\section*{Additive uptake: Langmuir kinetics in series with a Nernst layer}

\subsection*{1. Model and conventions}

A poloxamine suppressor adsorbs on the flat field between the vias of a weakly stirred plating bath. Uptake inside the vias is left out. Premises:
\begin{itemize}
\item $\theta$ is the coverage as a fraction of the saturation amount $\Gamma$ (mol per area), with $\theta=0$ at $t=0$.
\item Adsorption is irreversible, and the additive is neither consumed nor buried.
\item The bulk concentration $c$ is constant. A stagnant layer of fixed thickness $\delta$ separates bulk and surface; $\delta$ does not depend on the diffusivity $D$.
\item The concentration profile in the layer is linear at all $t\ge 0$ (quasi-steady diffusion).
\end{itemize}
The rate constant $k$ refers to coverage and has the unit volume per amount and time:
\begin{equation}
\frac{d\theta}{dt}=k c_s(1-\theta),
\end{equation}
where $c_s$ is the concentration at the surface. The adsorbing flux $\Gamma\,d\theta/dt$ equals the diffusive flux:
\begin{equation}
\Gamma k c_s(1-\theta)=\frac{D(c-c_s)}{\delta}
\quad\Rightarrow\quad
\frac{c_s}{c}=\frac{1}{1+\mathrm{Da}\,(1-\theta)},\qquad
\mathrm{Da}=\frac{k\Gamma\delta}{D}.
\end{equation}
Insert $c_s$ in the rate law and separate:
\begin{equation}
kc\,dt=\left(\frac{1}{1-\theta}+\mathrm{Da}\right)d\theta
\quad\Rightarrow\quad
kct=-\ln(1-\theta)+\mathrm{Da}\,\theta .
\end{equation}
This is the series law: a kinetic time plus a transport time.

\subsection*{2. Dimensional analysis}

The six quantities $t,k,c,\Gamma,\delta,D$ contain three independent dimensions (amount, length, time). Three groups follow:
\begin{equation}
\tau=kct,\qquad \mathrm{Da}=\frac{k\Gamma\delta}{D},\qquad \mu=\frac{kc\delta^2}{D}.
\end{equation}
The third measures storage in the layer. With $g$ the concentration over $c$ and $Z$ the distance over $\delta$, the diffusion equation reads
\begin{equation}
\mu\,\frac{\partial g}{\partial\tau}=\frac{\partial^2 g}{\partial Z^2}.
\end{equation}
The linear profile is the limit $\mu\to0$, which leaves $\theta=\theta(\tau,\mathrm{Da})$.

Raising $k$ or $\delta$, or lowering $D$, raises $\mu$ along with $\mathrm{Da}$. The limits $\mathrm{Da}\to\infty$ below are therefore taken with $c$ lowered as needed to keep $\mu$ small. This costs nothing, since $c$ enters $\theta$ through $\tau$ alone.

Two time scales appear:
\begin{equation}
t_k=\frac{1}{kc},\qquad t_D=\frac{\Gamma\delta}{Dc},\qquad \frac{t_D}{t_k}=\mathrm{Da}.
\end{equation}

\textbf{Explicit form.} Let $u=1-\theta$ be the free fraction. Then $\ln u+\mathrm{Da}\,u=\mathrm{Da}-\tau$. Exponentiate and multiply by $\mathrm{Da}$:
\begin{equation}
u=\frac{1}{\mathrm{Da}}\,W\!\left(\mathrm{Da}\,e^{\mathrm{Da}-\tau}\right),
\end{equation}
with $W$ the principal branch of the Lambert function, $We^{W}=x$.

\textbf{Bounds.} Both terms of the series law are non-negative, so each alone is at most $\tau$:
\begin{equation}
\theta\le 1-e^{-\tau},\qquad \theta\le \frac{\tau}{\mathrm{Da}}=\frac{t}{t_D}.
\end{equation}
Each one-step limit overestimates the coverage.

\subsection*{3. Small and large Da}

\textbf{Small Da: kinetics control.} Write $u=e^{-\tau}e^{\mathrm{Da}(1-u)}$ and put $u=e^{-\tau}$ in the exponent:
\begin{equation}
\theta=1-e^{-\tau}-\mathrm{Da}\,e^{-\tau}\left(1-e^{-\tau}\right)+O(\mathrm{Da}^2).
\end{equation}
The correction lowers $\theta$ by at most $\mathrm{Da}/4$ at this order, reached at $\tau=\ln2$.

\textbf{Large Da: transport controls.} Let $s=t/t_D$ and hold $s<1$ fixed. The law becomes $\theta=s+\mathrm{Da}^{-1}\ln(1-\theta)$. Iterate twice:
\begin{equation}
\theta=s+\frac{\ln(1-s)}{\mathrm{Da}}-\frac{\ln(1-s)}{\mathrm{Da}^2(1-s)}+O(\mathrm{Da}^{-3}).
\end{equation}
The second correction over the first has magnitude $1/[\mathrm{Da}(1-s)]$. The expansion thus needs $1-s\gg1/\mathrm{Da}$ and fails close to $t=t_D$.

\textbf{The corner at $t_D$.} Set $v=\mathrm{Da}\,u$. Without approximation,
\begin{equation}
v+\ln v=-\zeta,\qquad \zeta=\tau-\mathrm{Da}-\ln\mathrm{Da}.
\end{equation}
For $v\gg1$ the free fraction falls linearly, $v\approx-\zeta$. For $v\ll1$ it falls exponentially, $v\approx e^{-\zeta}$. The change takes a span of order one in $\tau$, hence a time of order $t_k$. At $t=t_D$ itself,
\begin{equation}
u(t_D)=\frac{W(\mathrm{Da})}{\mathrm{Da}}.
\end{equation}

\subsection*{4. Short and long times}

\textbf{Short times.} Expand the series law for $\theta\ll1$: $\tau=(1+\mathrm{Da})\theta+\theta^2/2+\dots$ Invert:
\begin{equation}
\theta=\frac{\tau}{1+\mathrm{Da}}-\frac{\tau^2}{2(1+\mathrm{Da})^3}+O(\tau^3).
\end{equation}
The condition $\theta\ll1$ means $\tau\ll1+\mathrm{Da}$, or $t\ll t_k+t_D$. The initial slope is $1/(t_k+t_D)$: the two resistances add.

\textbf{Long times.} Let $E=e^{\mathrm{Da}-\tau}$. From $u=E\,e^{-\mathrm{Da}\,u}$,
\begin{equation}
1-\theta=E-\mathrm{Da}\,E^2+O(E^3),\qquad \mathrm{Da}\,E\ll1 .
\end{equation}
The tail decays with $t_k$ at any Da. Transport leaves a delay: $E=e^{-(t-t_D)/t_k}$, so the kinetic tail is shifted by $t_D$.

\subsection*{5. Crossovers}

Two questions have different answers.

\textbf{(a) Which step limits the rate now?} The resistances $1/(1-\theta)$ and Da are equal at
\begin{equation}
\theta_r=1-\frac{1}{\mathrm{Da}},\qquad \tau_r=\mathrm{Da}-1+\ln\mathrm{Da}\qquad(\mathrm{Da}>1).
\end{equation}
There $c_s=c/2$. Transport limits before, kinetics after. For $\mathrm{Da}<1$ kinetics has the larger resistance throughout.

\textbf{(b) Which step used more of the time so far?} With $L=-\ln(1-\theta)$, the time to reach $\theta$ is
\begin{equation}
t_\theta=\frac{L}{kc}+\frac{\Gamma\delta\theta}{Dc}.
\end{equation}
The two parts are equal at
\begin{equation}
\mathrm{Da}^*(\theta)=\frac{L}{\theta}=1+\frac{\theta}{2}+O(\theta^2).
\end{equation}
This grows without bound as $\theta\to1$. For given $\mathrm{Da}>1$, solving for $\theta$ gives
\begin{equation}
\theta_e=1+\frac{W(-\mathrm{Da}\,e^{-\mathrm{Da}})}{\mathrm{Da}}=1-e^{-\mathrm{Da}}-\mathrm{Da}\,e^{-2\mathrm{Da}}-\dots
\end{equation}
The displayed expansion holds for large Da.

\textbf{Each parameter at fixed target $\theta$.} Let $\varphi$ be the transport share of the time:
\begin{equation}
\varphi=\frac{\mathrm{Da}\,\theta}{L+\mathrm{Da}\,\theta}.
\end{equation}
Differentiating $t_\theta$ gives the local exponents $n=\partial\ln t_\theta/\partial\ln p$ for each parameter $p$:

\begin{center}
\begin{tabular}{lllll}
$p$ & $n$ & $p$ small & $p$ large & crossover \\ \hline
$k$ & $-(1-\varphi)$ & $t_\theta\to L/(kc)$ & $t_\theta\to\Gamma\delta\theta/(Dc)$ & $DL/(\Gamma\delta\theta)$ \\
$D$ & $-\varphi$ & $t_\theta\to\Gamma\delta\theta/(Dc)$ & $t_\theta\to L/(kc)$ & $k\Gamma\delta\theta/L$ \\
$\delta$ & $\varphi$ & $t_\theta\to L/(kc)$ & $t_\theta\to\Gamma\delta\theta/(Dc)$ & $DL/(k\Gamma\theta)$ \\
$\Gamma$ & $\varphi$ & $t_\theta\to L/(kc)$ & $t_\theta\to\Gamma\delta\theta/(Dc)$ & $DL/(k\delta\theta)$ \\
$c$ & $-1$ & $t_\theta\propto1/c$ & $t_\theta\propto1/c$ & none
\end{tabular}
\end{center}

In the first four rows the leading correction is the other term of $t_\theta$. Its relative size is $\mathrm{Da}\,\theta/L$ in the kinetic limit and $L/(\mathrm{Da}\,\theta)$ in the transport limit. Concentration changes the clock, not the shape of the curve. Its upper bound comes from the premise $\mu\ll1$, that is $c\ll D/(k\delta^2)$.

\subsection*{6. Numbers for a model suppressor bath}

All material and layer parameters are assumed, so the results belong to the model:
\begin{itemize}
\item assumed rate constant $k=$ 60 m$^3$ mol$^{-1}$ s$^{-1}$;
\item assumed saturation $\Gamma=$ 2 × 10⁻⁷ mol m$^{-2}$;
\item assumed diffusivity $D=$ 10⁻¹⁰ m$^2$ s$^{-1}$;
\item assumed layer thickness $\delta=$ 50 \textmu m;
\item chosen trace dose $c=$ 5 × 10⁻⁵ mol m$^{-3}$.
\end{itemize}

\textbf{Groups.} $\mathrm{Da}=$ 6, $t_k=$ 333 s, $t_D=$ 2000 s. The storage group is $\mu=$ 0.0750, below one tenth. The concentration at which $\mu=1$ is 6.67 × 10⁻⁴ mol m$^{-3}$.

\textbf{Coverage against time.}
\begin{center}
\begin{tabular}{lllll}
$t$ (s) & $\theta$ & $1-e^{-\tau}$ & $\min(t/t_D,1)$ & $c_s/c$ \\ \hline
200 & 0.0852 & 0.4512 & 0.1000 & 0.154 \\
1000 & 0.4116 & 0.9502 & 0.5000 & 0.221 \\
2000 & 0.7613 & 0.9975 & 1.0000 & 0.411 \\
3000 & 0.9607 & 0.9999 & 1.0000 & 0.809
\end{tabular}
\end{center}
The coverage stays below both limits, as the bounds require. The surface concentration recovers toward $c$ as free sites run out.

The plot below shows the coverage against time from the series law and from the two one-step limits, at fixed $\mathrm{Da}=$ 6 and $t_k=$ 333 s. The series law runs below the transport line, rounds off its corner at $t_D=$ 2000 s and approaches full coverage later than either limit.

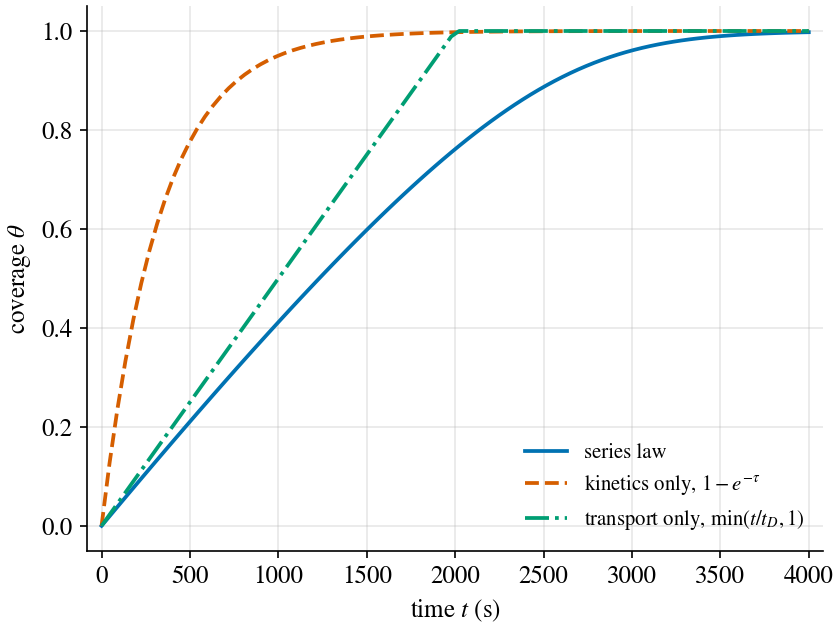

\textbf{Rate crossover.} $\theta_r=$ 0.833, reached at 2260 s. From then on kinetics is the larger resistance.

\textbf{Time crossover.} $\theta_e=$ 0.9975. Below this coverage, transport has used more of the elapsed time. Since $\theta_e>\theta_r$, there is a range in which kinetics limits the present rate while transport still dominates the accumulated time.

\textbf{Target coverage} $\theta=$ 0.95:
\begin{itemize}
\item kinetic part 999 s, transport part 1900 s, total 2900 s;
\item transport share $\varphi=$ 0.655;
\item crossover at $\mathrm{Da}^*=$ 3.15.
\end{itemize}
With the other parameters held, equal shares for this target lie at:
\begin{center}
\begin{tabular}{ll}
parameter & crossover value \\ \hline
$k$ & 31.5 m$^3$ mol$^{-1}$ s$^{-1}$ \\
$D$ & 1.90 × 10⁻¹⁰ m$^2$ s$^{-1}$ \\
$\delta$ & 26.3 \textmu m \\
$\Gamma$ & 1.05 × 10⁻⁷ mol m$^{-2}$
\end{tabular}
\end{center}

\textbf{Stirring.} Halving $\delta$ halves the transport part and leaves the kinetic part. The total time is multiplied by $1-\varphi/2=$ 0.672. As $\delta\to0$ the factor tends to $1-\varphi=$ 0.345, the share that stirring cannot remove.